Dear colleague,

An atom that absorbs a photon near one of its resonances can re-emit at the incident frequency, re-emit at a frequency spread over the whole line, or lose the energy in a collision. I shall derive for you the probabilities of these three outcomes and the spectrum that goes with them, first in the frame of the atom and then for a gas in thermal motion. I then evaluate them for a model of the wings of the Mg II h and k lines in the solar chromosphere.

Premises and conventions

All frequencies are angular frequencies, a prime marks the incident light, and "atom" includes ions. I use five premises.

(P1) The atom has two nondegenerate levels, a lower level g and an upper level e. Light is treated as a scalar, without polarization, and is emitted isotropically. The lower level is sharp: it does not decay, and collisions do not excite it.

(P2) The upper level decays to g by spontaneous emission at the rate Γ > 0 and by quenching collisions, which yield no photon, at the rate Q. Both processes are without memory, and the coupling to the radiation is constant over the frequencies considered.

(P3) Elastic collisions arrive as a Poisson process of rate ν. Each multiplies the amplitude of e relative to that of g by exp(−iη), with the phase η drawn anew from a fixed distribution. All collisions are instantaneous. This is the impact limit, in which the duration τ_c of a collision is taken to zero against the time between collisions, the lifetime of e, and the inverse detunings of the incident and emitted light.

(P4) The incident light is a classical monochromatic wave of frequency ω′ and real Rabi frequency Ω. I use the rotating-wave approximation, take the steady state, and keep the lowest nonvanishing order in Ω at fixed rates and detuning.

(P5) In the gas the atoms scatter independently and have a Maxwellian velocity distribution. The rates do not depend on the velocity, and neither collisions nor recoil change it between absorption and emission. Doppler shifts are taken to first order in v/c, with the wave number of line centre for both photons.

The elastic dephasing rate

Let ρ be the density matrix of the atom. An elastic collision leaves the populations ρ_ee and ρ_gg unchanged and multiplies the coherence ρ_eg by exp(−iη). One occurs in the interval dt with probability ν dt, independently of the state of the atom. Averaging over the phases, denoted by angle brackets, therefore gives the contribution

(dρ_eg/dt)_elastic = −ν⟨1 − exp(−iη)⟩ρ_eg = −(γ/2 + id)ρ_eg,   (1)

where

γ = 2ν⟨1 − cos η⟩,   d = ν⟨sin η⟩.   (2)

The term d adds to the transition frequency, and from here on ω₀ denotes the frequency that includes this shift. I call γ the elastic dephasing rate. Please note the factor 2 in its definition: the coherence decays at γ/2, and uniformly distributed phases give γ = 2ν. Three abbreviations will serve throughout:

K = Γ + Q,   Γₜ = Γ + Q + γ,   β = Γₜ/2.   (3)

The equation of motion

Define the lowering operator σ = |g⟩⟨e|, the projector P = σ†σ = |e⟩⟨e| and the detuning Δ′ = ω′ − ω₀. In the frame rotating at ω′ the Hamiltonian is H = ħ[−Δ′P + (Ω/2)(σ + σ†)]. Because the relaxation is without memory, ρ obeys the Lindblad equation

dρ/dt = −(i/ħ)[H, ρ] + K D(σ)ρ + γ D(P)ρ,   (4)

with D(A)ρ = AρA† − ½(A†Aρ + ρA†A). The term in K carries population from e to g by both routes of (P2). The term in γ leaves the populations alone and damps the coherence at γ/2, as (1) requires.

I shall need (4) for a matrix that is not Hermitian, so I write out its elements for an arbitrary matrix X:

dX_eg/dt = −(β − iΔ′)X_eg − i(Ω/2)(X_gg − X_ee),   (5a)

dX_ge/dt = −(β + iΔ′)X_ge + i(Ω/2)(X_gg − X_ee),   (5b)

dX_ee/dt = −K X_ee + i(Ω/2)(X_eg − X_ge).   (5c)

The derivative of X_gg is minus that of X_ee, so the trace of X is conserved. You can see that the population relaxes at K, whereas the squared modulus of the coherence relaxes at 2β = K + γ. The branching will follow from this difference.

The steady state

Write s = ρ_eg, which is the mean value of σ, and N = ρ_ee, so that ρ_ge = s* and ρ_gg = 1 − N. Setting the derivatives in (5a) and (5c) to zero gives

s = −i(Ω/2)(1 − 2N)/(β − iΔ′),   (6)

KN = −Ω Im s.   (7)

The right side of (7) is the net rate at which the wave raises the atom from g to e, and hence the rate at which photons are removed from the beam. Introduce the Lorentzian

L(ω) = (β/π)/[(ω − ω₀)² + β²],   (8)

which has unit area and full width at half maximum 2β = Γ + Q + γ. The imaginary part of (6) is −(πΩ/2)(1 − 2N)L(ω′), so (7) becomes

KN = W(1 − 2N),   W = (πΩ²/2)L(ω′),   (9)

with the solution N = W/(K + 2W). To lowest order in Ω the factor 1 − 2N is replaced by 1. Then W is the absorption rate, L is the absorption profile, and

s = −i(Ω/2)/(β − iΔ′),   N = W/K,   |s|² = W/Γₜ.   (10)

The last equality follows because |s|² = (Ω²/4)/(β² + Δ′²) and W = (Ω²β/2)/(β² + Δ′²).

The correlation of the dipole

The positive-frequency part of the radiated field is proportional to σ. By the Wiener–Khinchin theorem for a stationary field, the rate of emission of photons per unit frequency is

S(ω) = (Γ/π) Re ∫₀^∞ exp[−i(ω − ω′)τ] C(τ) dτ,   (11)

where C(τ) = ⟨σ†(t + τ)σ(t)⟩ is the steady-state correlation function in the rotating frame. The prefactor is fixed by the total emission rate: the integral of (11) over ω is ΓC(0) = ΓN.

The evolution (4) is Markovian, so the quantum regression theorem applies. It states that C(τ) is the trace of σ†X(τ), where X obeys (5a) to (5c) and starts from X(0) = σρ. Taking the trace and the matrix product, we have C(τ) = X_ge(τ) and

X_ge(0) = N,   X_gg(0) = s,   X_eg(0) = X_ee(0) = 0.

The conserved trace of X is s, so X_gg − X_ee = s − 2X_ee at all times.

Now count powers of Ω. The trace s is of first order. The two off-diagonal elements are of second order, since they start at N and at zero and are driven by Ω times a first-order quantity. The element X_ee starts at zero and is driven by Ω times the off-diagonal elements, so it is of third order. Each of the three equations is damped at a positive rate, so these orders hold for all τ. The term with X_ee in (5b) is thus of fourth order, and to second order

dC/dτ = −(β + iΔ′)C + i(Ω/2)s,   C(0) = N.   (12)

The constant solution of (12) is i(Ω/2)s/(β + iΔ′), which equals |s|² by (10). Adding the solution of the homogeneous equation that meets the initial value gives

C(τ) = |s|² + (N − |s|²) exp[−(β + iΔ′)τ].   (13)

The first term belongs to the mean dipole, which follows the incident wave and does not decay. The second belongs to the fluctuations about that mean, which oscillate at the atom's own frequency and decay at β.

The redistribution function in the atom frame

Insert (13) into (11). For the constant term, supply a factor exp(−ετ) and let ε tend to zero from above. The real part of the integral is ε/[ε² + (ω − ω′)²], which tends to πδ(ω − ω′). In the decaying term the incident frequency cancels from the exponent, because (ω − ω′) + Δ′ = ω − ω₀. The real part of that integral is β/[β² + (ω − ω₀)²] = πL(ω). Hence

S(ω) = Γ|s|² δ(ω − ω′) + Γ(N − |s|²)L(ω).   (14)

From (10), the weight of the fluctuations is

N − |s|² = W(1/K − 1/Γₜ) = Wγ/(KΓₜ).

The spectrum per absorbed photon is S(ω)/W. I define the redistribution function as this spectrum multiplied by the absorption profile, R(ω′, ω) = L(ω′)S(ω)/W. Thus R dω′ dω is the probability that a photon absorbed from a flat spectrum of mutually incoherent waves lay in dω′ and is re-emitted in dω. Substitution gives the result:

R(ω′, ω) = L(ω′)[b_c δ(ω − ω′) + b_r L(ω)],   (15)

b_c = Γ/(Γ + Q + γ),   b_r = [Γ/(Γ + Q)]·[γ/(Γ + Q + γ)].   (16)

It holds under (P1) to (P4), with L of full width Γ + Q + γ. Here b_c is the probability of coherent re-emission, meaning re-emission at the incident frequency, and b_r is the probability of redistributed re-emission, whose profile does not depend on ω′.

What the branching implies

The probability of quenching per absorbed photon is b_q = QN/W = Q/K. The two radiative branches add up to

b_c + b_r = (Γ/Γₜ)(1 + γ/K) = Γ/K,

so b_c + b_r + b_q = 1. The photon yield Y = Γ/K is therefore independent of γ. Elastic collisions move light from one radiative branch to the other and leave the sum unchanged.

Among the photons that are emitted, the coherent fraction is p = b_c/Y = (Γ + Q)/(Γ + Q + γ). If γ = 0, then p = 1 for any Q: quenching broadens the absorption profile and lowers the yield, but by itself it produces no redistributed light. If γ is made large against K, then p tends to zero and R tends to Y L(ω′)L(ω), which is complete redistribution.

The product form of b_r is the sum of a geometric series:

b_r = (Γ/Γₜ)[(γ/Γₜ) + (γ/Γₜ)² + (γ/Γₜ)³ + …].   (17)

The weights are thus those of a competition among the three rates Γ, Q and γ that starts afresh whenever γ wins. Emission in the first round has probability b_c, and emission in any later round has total probability b_r.

For your measurements, the ratio of the areas of the two components is

r = b_r/b_c = γ/(Γ + Q),

whatever the incident frequency. Together with the width Γₜ it determines γ = rΓₜ/(1 + r) and Γ + Q = Γₜ/(1 + r).

The average over velocities

Now add (P5), and let ω′ and ω be frequencies in the rest frame of the gas. For atoms of mass M at temperature T, define the thermal speed u = √(2k_B T/M) and the Doppler width ω_D = ω₀u/c. I use the reduced variables

x′ = (ω′ − ω₀)/ω_D,   x = (ω − ω₀)/ω_D,   a = β/ω_D.

The Lorentzian becomes ℓ(x) = (a/π)/(x² + a²), and R is now a density in x′ and x. Each Cartesian component of the reduced velocity w = v/u has the distribution exp(−wᵢ²)/√π.

Let n′ and n be the unit vectors along the incident and emitted light, with the scattering angle θ between them and 0 < θ < π. The atom sees the reduced frequencies x′ − w·n′ and x − w·n. Its velocity is the same in both, so a single average over w, again written with angle brackets, covers the whole of (15). The coefficients do not depend on w and come outside the average:

R(x′, x; θ) = b_c R_II + b_r R_III = Y[p R_II + (1 − p)R_III],   (18)

R_II = ⟨ℓ(x′ − w·n′) δ(x − x′ − w·(n − n′))⟩,   (19)

R_III = ⟨ℓ(x′ − w·n′) ℓ(x − w·n)⟩.   (20)

Since the emission is isotropic, the probability per unit solid angle is R/(4π). Integrating (19) or (20) over x removes the second factor and leaves the Voigt profile of unit area,

V(a, x′) = (1/√π) ∫ exp(−t²) (a/π)/[(x′ − t)² + a²] dt,   (21)

where this and the following integrals run over the whole real axis. Both functions therefore carry the same absorption profile, and the probabilities (16) remain the branching probabilities at every incident frequency and angle.

To evaluate R_II, choose axis 1 along n + n′ and axis 2 along n − n′. Then

w·n = w₁ cos(θ/2) + w₂ sin(θ/2),   w·n′ = w₁ cos(θ/2) − w₂ sin(θ/2).

The delta function fixes w₂ = (x − x′)/[2 sin(θ/2)] and supplies the factor 1/[2 sin(θ/2)]. The argument of ℓ becomes (x + x′)/2 − w₁ cos(θ/2). Dividing that argument and a by cos(θ/2) turns the integral over w₁ into a Voigt profile times 1/cos(θ/2). With 2 sin(θ/2) cos(θ/2) = sin θ,

R_II = [1/(√π sin θ)] exp[−(x − x′)²/(4 sin²(θ/2))] × V(a/cos(θ/2), (x + x′)/(2 cos(θ/2))).   (22)

To evaluate R_III, choose axis 1 along n′ and axis 2 in the scattering plane, so that w·n′ = w₁ and w·n = w₁ cos θ + w₂ sin θ. The same rescaling, now by sin θ, performs the integral over w₂:

R_III = [1/(√π sin θ)] ∫ exp(−w₁²) ℓ(x′ − w₁) V(a/sin θ, (x − w₁ cos θ)/sin θ) dw₁.   (23)

At θ = π/2 the Voigt factor no longer contains w₁, and R_III = V(a, x′)V(a, x). At other angles the shared velocity component links the two frequencies, although they are independent in the redistributed branch in the atom frame.

Absorption in the wing

Keep the axes of (23). Among the atoms that absorb at x′, the component w₁ has the normalized distribution exp(−w₁²)ℓ(x′ − w₁)/[√π V(a, x′)]. Let |x′| grow at fixed a. The Gaussian falls faster than any power, so V(a, x′) approaches a/(πx′²), and the ratio ℓ(x′ − w₁)/V(a, x′) tends to 1 at each w₁. The absorbing atoms then have the unweighted Maxwellian distribution, and (19) and (20) give

R_II/V(a, x′) → exp[−(x − x′)²/(4 sin²(θ/2))]/[2√π sin(θ/2)],

R_III/V(a, x′) → V(a, x).   (24)

The coherent branch stays in the wing, as a Gaussian about x′ of variance 2 sin²(θ/2) = 1 − cos θ. The redistributed branch appears about line centre with the absorption profile.

At finite x′ the coherent branch has a mean displacement. Its frequency change is x − x′ = −w₁(1 − cos θ) + w₂ sin θ, and w₂ averages to zero. An integration by parts in (21) shows that the mean of w₁ among the absorbers is −(1/2) ∂ln V(a, x′)/∂x′. Therefore

mean of (x − x′) = [(1 − cos θ)/2] ∂ln V(a, x′)/∂x′,   (25)

which approaches −(1 − cos θ)/x′ in the wing and is directed toward line centre there.

A model of a Mg II wing in the chromosphere

Let a two-level model ion of mass 24 amu stand for one line of the h and k pair, taken as isolated from its partner. I give it an assumed wavelength λ₀ = 280 nm and an assumed radiative rate Γ = 2.5 × 10⁸ s⁻¹. Place it in a layer with T = 6000 K, a hydrogen density n_H = 10¹⁴ cm⁻³ and an electron density n_e = 10¹¹ cm⁻³.

In the model, hydrogen atoms cause the dephasing, γ = k_E n_H, with an assumed coefficient k_E = 2 × 10⁻⁸ cm³/s. Electrons cause the quenching, Q = k_Q n_e, with an assumed coefficient k_Q = 5 × 10⁻⁷ cm³/s. All the numbers below belong to this model.

The rates are γ = 2.00 × 10⁶ s⁻¹ and Q = 50000 s⁻¹, so that Γₜ = 2.520 × 10⁸ s⁻¹. The probabilities per absorbed photon are

coherent re-emission:   b_c = 0.9919,

redistributed re-emission:   b_r = 0.00793,

quenching:   b_q = 2.00 × 10⁻⁴.

The mixture (18) has p = 0.9921. The thermal speed is u = 2.04 km/s, the Doppler width is ω_D = 4.58 × 10¹⁰ s⁻¹, and the damping parameter is a = 0.00275. One unit of x corresponds to a wavelength interval λ₀u/c = 1.90 pm.

Send in light at x′ = 25, which is 47.6 pm to the short-wavelength side of line centre. For an assumed collision duration τ_c = 5 × 10⁻¹⁴ s, two of the products that vanish in the limit (P3) are Δ′τ_c = 0.057 and Γₜτ_c = 1.3 × 10⁻⁵, both below one tenth. The absorption profile (21) has the value V(a, x′) = 1.41 × 10⁻⁶, within one percent of its wing form a/(πx′²).

Observe at θ = π/2. By (18), (22) and (23), the spectrum per absorbed photon, F = R/V(a, x′), is

F(x) = (b_c/√π) exp[−(x − x′)²/2] V(√2 a, (x + x′)/√2)/V(a, x′) + b_r V(a, x).   (26)

You would see two peaks. The coherent peak lies in the wing, where F(x′) = 0.395. Its full width at half maximum in the limit (24) is 4.48 pm, and by (25) its centroid is displaced from the incident wavelength by 0.0764 pm toward line centre. The redistributed peak lies at line centre, where F(0) = 0.00446, and 99.94 percent of its area falls within |x| < 3. The ratio of the areas of the two peaks is r = 0.00800. It is proportional to n_H, and at the same electron density the areas would be equal at n_H = 1.25 × 10¹⁶ cm⁻³.

The plot below shows the spectrum (26) on a logarithmic scale for these two hydrogen densities, with x′ = 25, θ = π/2, T and n_e held fixed and the Voigt profiles taken to first order in a. At n_H = 10¹⁴ cm⁻³ you can see the coherent peak at x′ standing far above the redistributed peak at line centre. At the higher density the coherent peak has fallen to about half its height, and the light it has lost appears in the Doppler core and the damping wings of the redistributed peak.

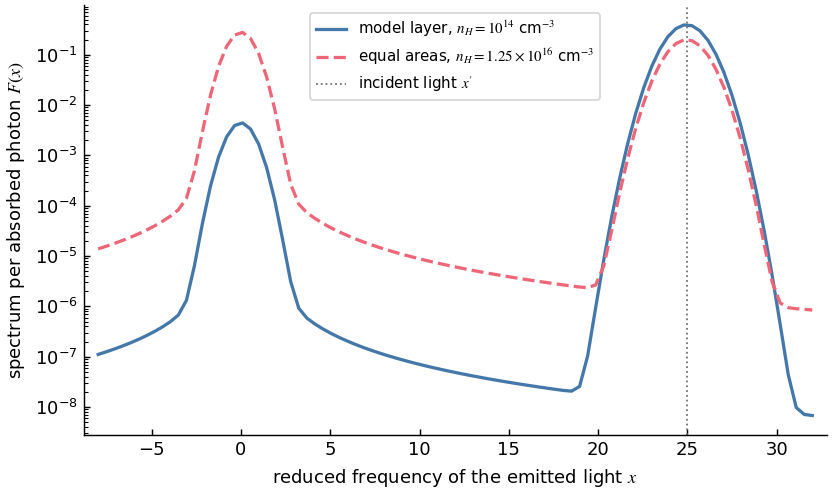

If the photon is reabsorbed in the same layer after every emission, the probabilities (16) apply anew each time. The number of absorptions up to and including the first that does not end in coherent re-emission then has a geometric distribution with mean 1/(1 − b_c) = 123. That last absorption ends in redistribution over the line with probability b_r/(b_r + b_q) = 0.975, and in quenching with probability 0.025.

With best regards